\section{Resistive cutoff of a tunnel diode}

\subsection{Premises and conventions}

A tunnel diode or resonant-tunnelling diode is biased at a point where its current--voltage characteristic falls. A small signal is superposed on the bias, and the response is taken to first order in that signal. The following premises define the model.

\begin{enumerate}
\item The active region has the differential conductance $dI/dV=-1/R_n$ with $R_n>0$. Its resistance is therefore $-R_n$, and $R_n$ denotes a magnitude.
\item A capacitance $C>0$ lies in parallel with the active region.
\item A resistance $R_s>0$, which stands for contacts and access layers, lies in series with this parallel pair.
\item $R_n$, $C$ and $R_s$ do not depend on frequency.
\end{enumerate}

Signals vary as $e^{+i\omega t}$ with $\omega=2\pi f>0$. Phasors are peak amplitudes, and the current $I$ is counted positive when it enters the terminal at which the voltage $V$ is positive. A positive average power is then power absorbed by the diode.

\subsection{Terminal impedance}

Let $V_d$ be the voltage phasor across the active region. The terminal current divides between the capacitance and the negative conductance:
\begin{equation}
I=\left(i\omega C-\frac{1}{R_n}\right)V_d .
\end{equation}
The terminal voltage is $V=R_sI+V_d$, so the impedance $Z=V/I$ is
\begin{equation}
Z(\omega)=R_s+\frac{1}{-1/R_n+i\omega C}.
\end{equation}
Multiplying the numerator and denominator of the fraction by $-1/R_n-i\omega C$, and then by $R_n^2$, gives
\begin{equation}
Z(\omega)=R_s-\frac{R_n+i\omega R_n^2C}{1+(\omega R_nC)^2}.
\end{equation}
The real and imaginary parts are
\begin{align}
\operatorname{Re}Z&=R_s-\frac{R_n}{1+(\omega R_nC)^2},
\label{eq:rtd-real}\\
\operatorname{Im}Z&=-\frac{\omega R_n^2C}{1+(\omega R_nC)^2}.
\label{eq:rtd-imag}
\end{align}

\subsection{What the sign of the real part decides}

Take the current $i(t)=I_0\cos\omega t$ with real $I_0$. The terminal voltage is
\begin{equation}
v(t)=I_0\left(\operatorname{Re}Z\,\cos\omega t-\operatorname{Im}Z\,\sin\omega t\right).
\end{equation}
Over one period $\cos^2\omega t$ averages to $1/2$ and $\sin\omega t\cos\omega t$ averages to zero. The average absorbed power is therefore
\begin{equation}
P=\frac{1}{2}I_0^2\operatorname{Re}Z .
\label{eq:rtd-power}
\end{equation}
The diode delivers signal power at frequency $f$ if and only if $\operatorname{Re}Z<0$. A lossless network placed between the diode and a source-free load absorbs no average power, so the power dissipated in the load must still come from the diode. Such a network cannot remove the requirement $\operatorname{Re}Z<0$.

For a load $Z_L=R_L+iX_L$ connected directly across the terminals, Kirchhoff's voltage law reads $(Z+Z_L)I=0$. A steady sinusoidal current with $I\neq0$ thus requires
\begin{equation}
R_L=-\operatorname{Re}Z,\qquad X_L=-\operatorname{Im}Z .
\label{eq:rtd-load}
\end{equation}
A dissipative load has $R_L>0$, which again demands $\operatorname{Re}Z<0$.

\subsection{The cutoff frequency}

In Eq.~\eqref{eq:rtd-real} the subtracted term decreases strictly as $\omega$ grows. Hence $\operatorname{Re}Z$ rises strictly from $R_s-R_n$ at $\omega\to0$ towards $R_s$ at $\omega\to\infty$. If $R_n\le R_s$, it is positive at every $\omega>0$, and the terminals show no negative resistance. If $R_n>R_s$, it crosses zero once.

Since $R_s$ and $1+(\omega R_nC)^2$ are positive, the condition $\operatorname{Re}Z<0$ can be rearranged without reversing the inequality:
\begin{equation}
(\omega R_nC)^2<\frac{R_n}{R_s}-1 .
\end{equation}
For $R_n>R_s$ both sides are positive. Taking the positive square root and dividing by $2\pi R_nC$ gives $f<f_r$, with the resistive cutoff frequency
\begin{equation}
\boxed{f_r=\frac{1}{2\pi R_nC}\sqrt{\frac{R_n}{R_s}-1}\,},\qquad R_n>R_s .
\label{eq:rtd-cutoff}
\end{equation}
At $f_r$ the denominator $1+(\omega R_nC)^2$ equals $R_n/R_s$. Equation~\eqref{eq:rtd-imag} then yields
\begin{equation}
Z(2\pi f_r)=-iR_s\sqrt{\frac{R_n}{R_s}-1}.
\end{equation}
At the cutoff the diode is a pure capacitive reactance at its terminals.

\subsection{The upper bound}

Now hold $R_s$ and $C$ fixed and let $R_n$ vary over $R_n>R_s$. Define the ratio
\begin{equation}
\gamma=\frac{R_s}{R_n},\qquad 0<\gamma<1 .
\end{equation}
Substituting $R_n=R_s/\gamma$ into Eq.~\eqref{eq:rtd-cutoff} gives
\begin{equation}
f_r=\frac{\gamma}{2\pi R_sC}\sqrt{\frac{1-\gamma}{\gamma}}
=\frac{\sqrt{\gamma(1-\gamma)}}{2\pi R_sC}.
\label{eq:rtd-gamma}
\end{equation}
Completing the square bounds the product under the root:
\begin{equation}
\gamma(1-\gamma)=\frac14-\left(\gamma-\frac12\right)^2\le\frac14 .
\end{equation}
Equality holds if and only if $\gamma=1/2$. Therefore
\begin{equation}
\boxed{f_r\le f_{\max}=\frac{1}{4\pi R_sC}\,},\qquad
f_r=f_{\max}\ \text{if and only if}\ R_n=2R_s .
\label{eq:rtd-bound}
\end{equation}

Equation~\eqref{eq:rtd-gamma} also shows what happens on either side of the maximum. The cutoff tends to zero both for $\gamma\to1$, where the series resistance cancels the negative resistance even at low frequency, and for $\gamma\to0$, where $R_n\to\infty$ and the negative conductance vanishes. Because the expression is unchanged when $\gamma$ is replaced by $1-\gamma$, each cutoff below $f_{\max}$ belongs to two values of $R_n$:
\begin{equation}
R_n=\frac{R_s}{\gamma},\qquad R_n'=\frac{R_s}{1-\gamma}.
\label{eq:rtd-partner}
\end{equation}

\subsection{The permitted range of negative resistance}

Suppose that power is required at a specified frequency $f_0$. With $s=2\pi f_0R_sC$, the condition $f_0<f_r$ becomes $\gamma(1-\gamma)>s^2$, or
\begin{equation}
\gamma^2-\gamma+s^2<0 .
\end{equation}
This quadratic takes negative values if and only if $s<1/2$, which is the condition $f_0<f_{\max}$. It is then negative between its roots
\begin{equation}
\gamma_\pm=\frac{1\pm\sqrt{1-4s^2}}{2}.
\end{equation}
Both roots lie between 0 and 1. Since $R_n=R_s/\gamma$, the permitted range is
\begin{equation}
\frac{R_s}{\gamma_+}<R_n<\frac{R_s}{\gamma_-}.
\label{eq:rtd-window}
\end{equation}
The condition $s<1/2$ also limits the series resistance at given $C$ and $f_0$:
\begin{equation}
R_s<\frac{1}{4\pi f_0C}.
\label{eq:rtd-rslimit}
\end{equation}
If this inequality fails, no choice of $R_n$ produces negative terminal resistance at $f_0$.

\subsection{Numerical illustration}

Consider a model InGaAs/AlAs resonant-tunnelling diode with $C=$ 5~fF. Its series resistance is assumed to be $R_s=$ 10~$\Omega$, and the magnitude of its negative differential resistance is assumed to be $R_n=$ 50~$\Omega$. The numbers below belong to this model.

The ratio is $\gamma=$ 0.200. Equations~\eqref{eq:rtd-cutoff} and \eqref{eq:rtd-bound} give
\begin{center}
$f_r=$ 1.27~THz, \qquad $f_{\max}=$ 1.59~THz.
\end{center}
The cutoff is thus 0.800 of the bound. Reaching the bound with the same $R_s$ and $C$ requires $R_n=$ 20~$\Omega$. By Eq.~\eqref{eq:rtd-partner}, a negative resistance of magnitude 12.5~$\Omega$ would give the same cutoff as the assumed one.

Let the required frequency be $f_0=$ 1~THz. Equation~\eqref{eq:rtd-rslimit} demands a series resistance below 15.9~$\Omega$, which the model satisfies. Equation~\eqref{eq:rtd-window} permits $R_n$ between 11.2~$\Omega$ and 90.1~$\Omega$, and the assumed value lies in this range.

The condition $f_0<f_r$ selects the values of $\gamma=R_s/R_n$ for which the cutoff of Eq.~\eqref{eq:rtd-gamma} lies above the required frequency; the figure shows this cutoff against $\gamma$ for fixed $R_s=$ 10~$\Omega$ and $C=$ 5~fF. The curve is symmetric about its maximum, where it touches $f_{\max}$ at $\gamma=1/2$, and it lies above $f_0=$ 1~THz between $\gamma_-=$ 0.111 and $\gamma_+=$ 0.889.

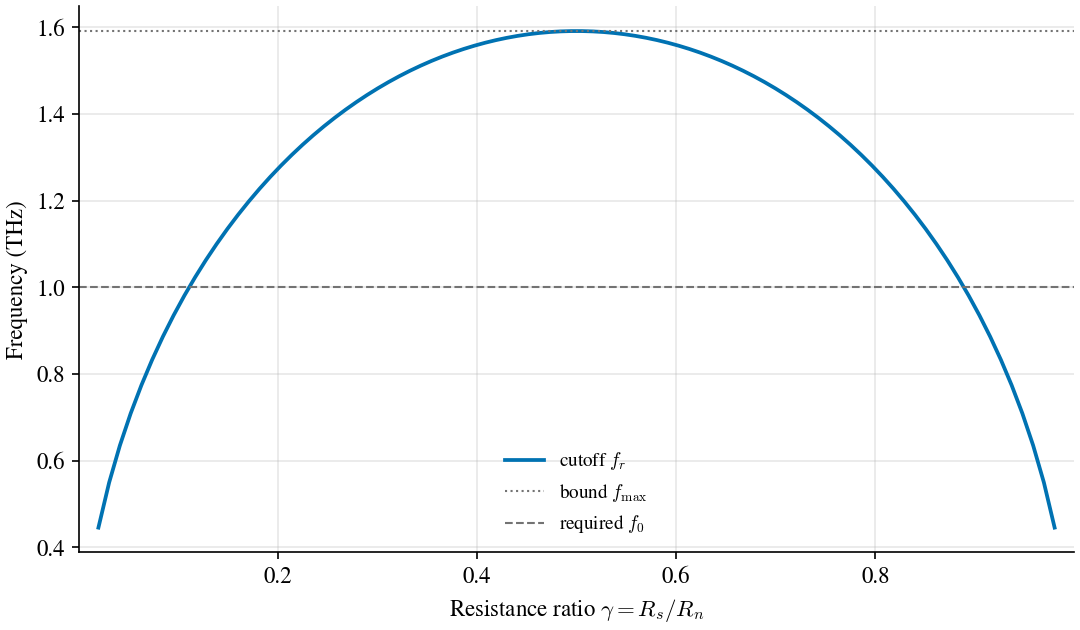

At $f_0$, Eq.~\eqref{eq:rtd-real} gives a negative terminal resistance of magnitude 4.42~$\Omega$, and Eq.~\eqref{eq:rtd-imag} gives a capacitive reactance of magnitude 22.7~$\Omega$. By Eq.~\eqref{eq:rtd-load}, a steady small-signal oscillation at $f_0$ requires a directly connected load with $R_L=$ 4.42~$\Omega$ and an inductive reactance $X_L=$ 22.7~$\Omega$.